\section*{Useful skew: minimum period, limits and scaling}

\subsection*{Model and conventions}

We consider finitely many edge-triggered registers sharing a clock of period $T$. Clock edges reach register $i$ at times $t_i+nT$, with $n$ an integer. The arrival times $t_i$, called the schedule, are free real numbers that affect no delay. A data path from register $i$ to register $j$ has longest delay $D_{ij}$ and shortest delay $d_{ij}>0$, both including the clock-to-output delay. All registers have setup time $t_s\ge0$ and hold time $t_h\ge0$.

Data launched at $t_i$ must be ready for capture at $t_j+T$, so $t_i+D_{ij}+t_s\le t_j+T$. They must not disturb the capture at $t_j$, so $t_i+d_{ij}\ge t_j+t_h$. With $a_{ij}=D_{ij}+t_s$ and $b_{ij}=d_{ij}-t_h$, these conditions read
\begin{equation}\label{eq:con}
t_j-t_i\ge a_{ij}-T,\qquad t_i-t_j\ge -b_{ij}.
\end{equation}

\subsection*{The period as a maximum cycle ratio}

The constraint graph has one vertex per register. Each data path contributes a setup edge $i\to j$ of weight $a_{ij}$ and a reversed hold edge $j\to i$ of weight $-b_{ij}$. Define the length of an edge as its weight, less $T$ if it is a setup edge. Then \eqref{eq:con} says that the arrival time at the head of each edge, minus that at its tail, is at least its length.

Summed around a cycle, the arrival times cancel, so no cycle may have positive length. Conversely, suppose none has, and let $t_j$ be the greatest length of a walk ending at $j$, the empty walk included. This maximum exists because deleting a cycle never lowers a walk's length, and finitely many walks are free of cycles. Appending an edge to the best walk to its tail gives a walk to its head, which proves that edge's inequality.

A cycle made entirely of hold edges has a length independent of $T$; if its weight is positive, no period works. Provided there is no such cycle, the minimum period is
\begin{equation}\label{eq:ratio}
T^*=\max_{C:\,m(C)\ge1}\frac{\sum_{\mathrm{setup}\in C}(D_{ij}+t_s)-\sum_{\mathrm{hold}\in C}(d_{ij}-t_h)}{m(C)},
\end{equation}
where $m(C)$ counts the setup edges of cycle $C$. Every cycle splits into simple cycles, so testing those suffices.

\subsection*{A ring and its dimensionless groups}

Take a ring of $N\ge3$ registers in which stage $k$ runs from register $k$ to the next. Its simple cycles are the forward loop of setup edges, the backward loop of hold edges, and one two-edge cycle per stage. With bars denoting averages over stages, the backward loop requires $\bar b\ge0$, and \eqref{eq:ratio} becomes
\begin{equation}\label{eq:ring}
T^*=\max(T_L,T_W),\qquad T_L=\bar D+t_s,\qquad T_W=\max_k(D_k-d_k)+t_s+t_h.
\end{equation}
We call $T_L$ the loop bound and $T_W$ the window bound.

Multiplying all delays, $t_s$ and $t_h$ by one factor multiplies $T^*$ by that factor, so $\tau=T^*/\bar D$ depends on ratios of times. Assume $d_k=\rho D_k$ with a common $0<\rho<1$, let $D_M$ be the largest $D_k$, and define
\begin{equation}
y=1+\epsilon=\frac{D_M}{\bar D},\qquad \sigma=\frac{t_s}{\bar D},\qquad \eta=\frac{t_h}{\bar D}.
\end{equation}
A schedule then exists for $\eta\le\rho$, and
\begin{equation}\label{eq:tau}
\tau=q+\sigma,\qquad q=\max\{1,\;(1-\rho)y+\eta\}.
\end{equation}
The stage count enters through the range $0\le\epsilon<N-1$, which follows from positive delays.

Our reference is the zero-skew period $T_0=D_M+t_s$, attainable when every $b_k\ge0$. The saving $\delta$ and speed gain $G$ are
\begin{equation}\label{eq:gain}
\delta=\frac{T_0-T^*}{\bar D}=\min\{\epsilon,\;\rho y-\eta\},\qquad G=\frac{T_0}{T^*}=1+\frac{\delta}{q+\sigma}.
\end{equation}
Skew thus saves the smaller of two times: the slowest stage's excess over the mean, and its zero-skew hold slack $\rho D_M-t_h$.

\subsection*{Regimes and crossovers}

The two bounds cross at $(1-\rho)y+\eta=1$. Solving for each parameter in turn gives
\begin{equation}\label{eq:cross}
\epsilon_c=\frac{\rho-\eta}{1-\rho},\qquad \rho_c=\frac{\epsilon+\eta}{1+\epsilon},\qquad \eta_c=\rho-\epsilon(1-\rho).
\end{equation}

\paragraph{Imbalance.} For $\epsilon\le\epsilon_c$ the loop bound governs, and $G=1+\epsilon/(1+\sigma)$ is linear in $\epsilon$. Above $\epsilon_c$, expansion in $1/y$ gives
\begin{equation}
G=\frac{y+\sigma}{(1-\rho)y+\sigma+\eta}=\frac{1}{1-\rho}\left[1-\frac{\rho\sigma+\eta}{(1-\rho)y}+O(y^{-2})\right].
\end{equation}
The limit $1/(1-\rho)$ bounds $G$ in both regimes, because $\tau\ge(1-\rho)(y+\sigma)$. Large $y$ requires a long ring, since $y<N$. A three-stage ring can pass the crossover if $\epsilon_c<2$, that is, if $\rho<(2+\eta)/3$.

A sharp bend marks the crossover in each curve of $G$ against $\epsilon$, drawn for the assumed values $\sigma=0.10$ and $\eta=0.050$. The gain leaves the straight line set by the loop bound at $\epsilon_c=0.267$ for an assumed $\rho=0.25$, but follows it up to $\epsilon_c=0.900$ for an assumed $\rho=0.5$. Further imbalance adds little, as the two curves rise only slowly toward their limits $1/(1-\rho)$ of 1.33 and 2.00, respectively.

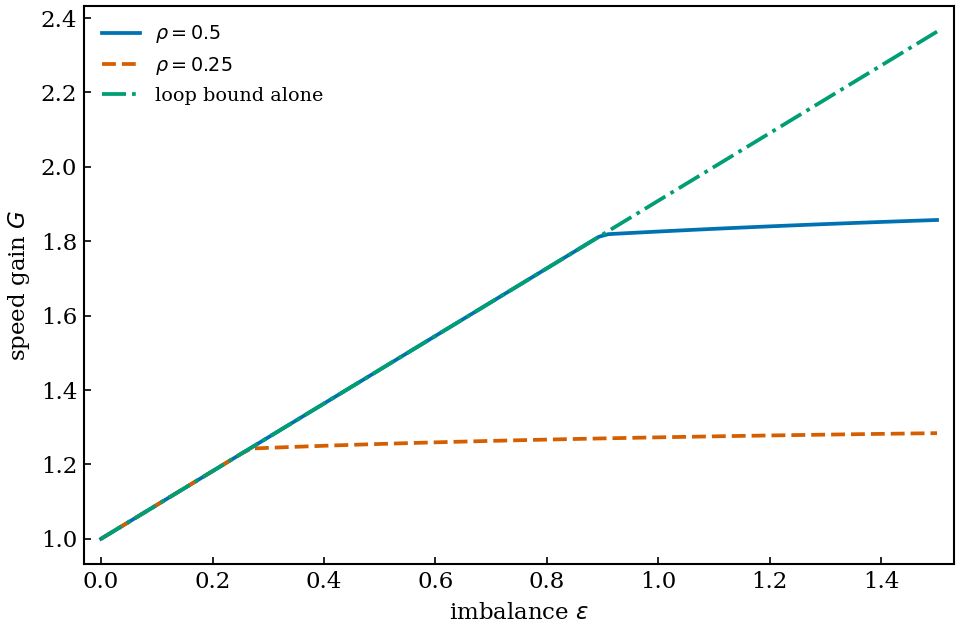

\paragraph{Shortest paths.} For $\rho\ge\rho_c$ the period is independent of $\rho$, so lengthening short paths gains nothing further. Below $\rho_c$ we have $\partial\tau/\partial\rho=-y$ and
\begin{equation}
G=\frac{1}{1-p}=1+p+O(p^2),\qquad p=\frac{\rho y-\eta}{y+\sigma}.
\end{equation}
Since $0\le p\le\rho$, the gain tends to 1 as $\rho\to0$ with $\eta\le\rho$.

\paragraph{Hold time.} For $\eta<\eta_c$ the period is independent of $t_h$. Above $\eta_c$ it grows with $\partial T^*/\partial t_h=1$, until the schedule ceases to exist beyond $\eta=\rho$. If $\eta_c>0$, shrinking all path delays at fixed $t_s$ and $t_h$ therefore reaches the window regime at $\bar D=t_h/\eta_c$ and the feasibility limit at $\bar D=t_h/\rho$.

\paragraph{Setup time.} Both bounds contain $t_s$ once, so it changes neither the governing cycle nor $\delta$. It dilutes the gain in \eqref{eq:gain}:
\begin{equation}
G-1=\begin{cases}
\dfrac{\delta}{q}\left[1-\dfrac{\sigma}{q}+O\!\left(\dfrac{\sigma^2}{q^2}\right)\right], & \sigma\ll q,\\[2ex]
\dfrac{\delta}{\sigma}\left[1-\dfrac{q}{\sigma}+O\!\left(\dfrac{q^2}{\sigma^2}\right)\right], & \sigma\gg q.
\end{cases}
\end{equation}
The leading terms cross at $\sigma=q$, where $G-1$ has half its value at $\sigma=0$.

\paragraph{Clock uncertainty.} Let each arrival time deviate independently from its plan by up to $u/2$. Imposing \eqref{eq:con} in the worst case replaces $a_k$ by $a_k+u$ and $b_k$ by $b_k-u$, so
\begin{equation}
T^*(u)=\max(T_L+u,\;T_W+2u),\qquad u\le\bar b.
\end{equation}
If $T_L>T_W$, the slope doubles at $u_c=T_L-T_W$.

\subsection*{A three-stage processor loop}

All results here belong to a model loop with assumed delays $D_1=420$ ps, $D_2=270$ ps and $D_3=210$ ps, and assumed $t_s=30$ ps and $t_h=15$ ps. Then $\bar D=300$ ps, $\epsilon=0.40$, $\sigma=0.10$, $\eta=0.050$ and $T_0=450$ ps. We compare two assumed values of $\rho$ on either side of $\rho_c=0.321$; both satisfy the hold conditions at zero skew.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $\rho=0.5$ & $\rho=0.25$\\
\hline
$T_L$ (ps) & 330 & 330\\
$T_W$ (ps) & 255 & 360\\
$T^*$ (ps) & 330 & 360\\
$G$ & 1.36 & 1.25\\
$\epsilon_c$ & 0.900 & 0.267\\
$t_2$ (ps) & 120 & 90\\
$t_3$ (ps) & 90 & 30\\
\hline
\end{tabular}
\end{center}

The schedules use $t_1=0$, $t_2=a_1-T^*$ and $t_3=t_2+a_2-T^*$, and each satisfies all six inequalities. The first column is limited by the loop. The second is limited by the window of stage 1, whose setup and hold conditions are both equalities.

Starting from the first column and changing one quantity at a time, the window bound takes over at $t_h=90$ ps, at $u=75$ ps, or at $\bar D=50$ ps. The corresponding feasibility limits are 150 ps, 135 ps and 30 ps.

Finally, add to the first column a bypass from register 1 to register 3, with assumed delays $D_B=150$ ps and $d_B=50$ ps. It creates a hold cycle of negative weight $-(b_B+b_3)$ and four new ratios in \eqref{eq:ratio}:
\begin{equation}
\frac{a_1+a_2-b_B}{2},\qquad \frac{a_B+a_3}{2},\qquad a_B-b_B,\qquad a_B-b_1-b_2.
\end{equation}
The first, from two setup edges and one hold edge, is the largest and raises the period to 357.5 ps. It falls with slope $1/2$ as $d_B$ grows at fixed $D_B$, and the period returns to $T_L$ at $d_B=t_h+a_1+a_2-2T_L=105$ ps.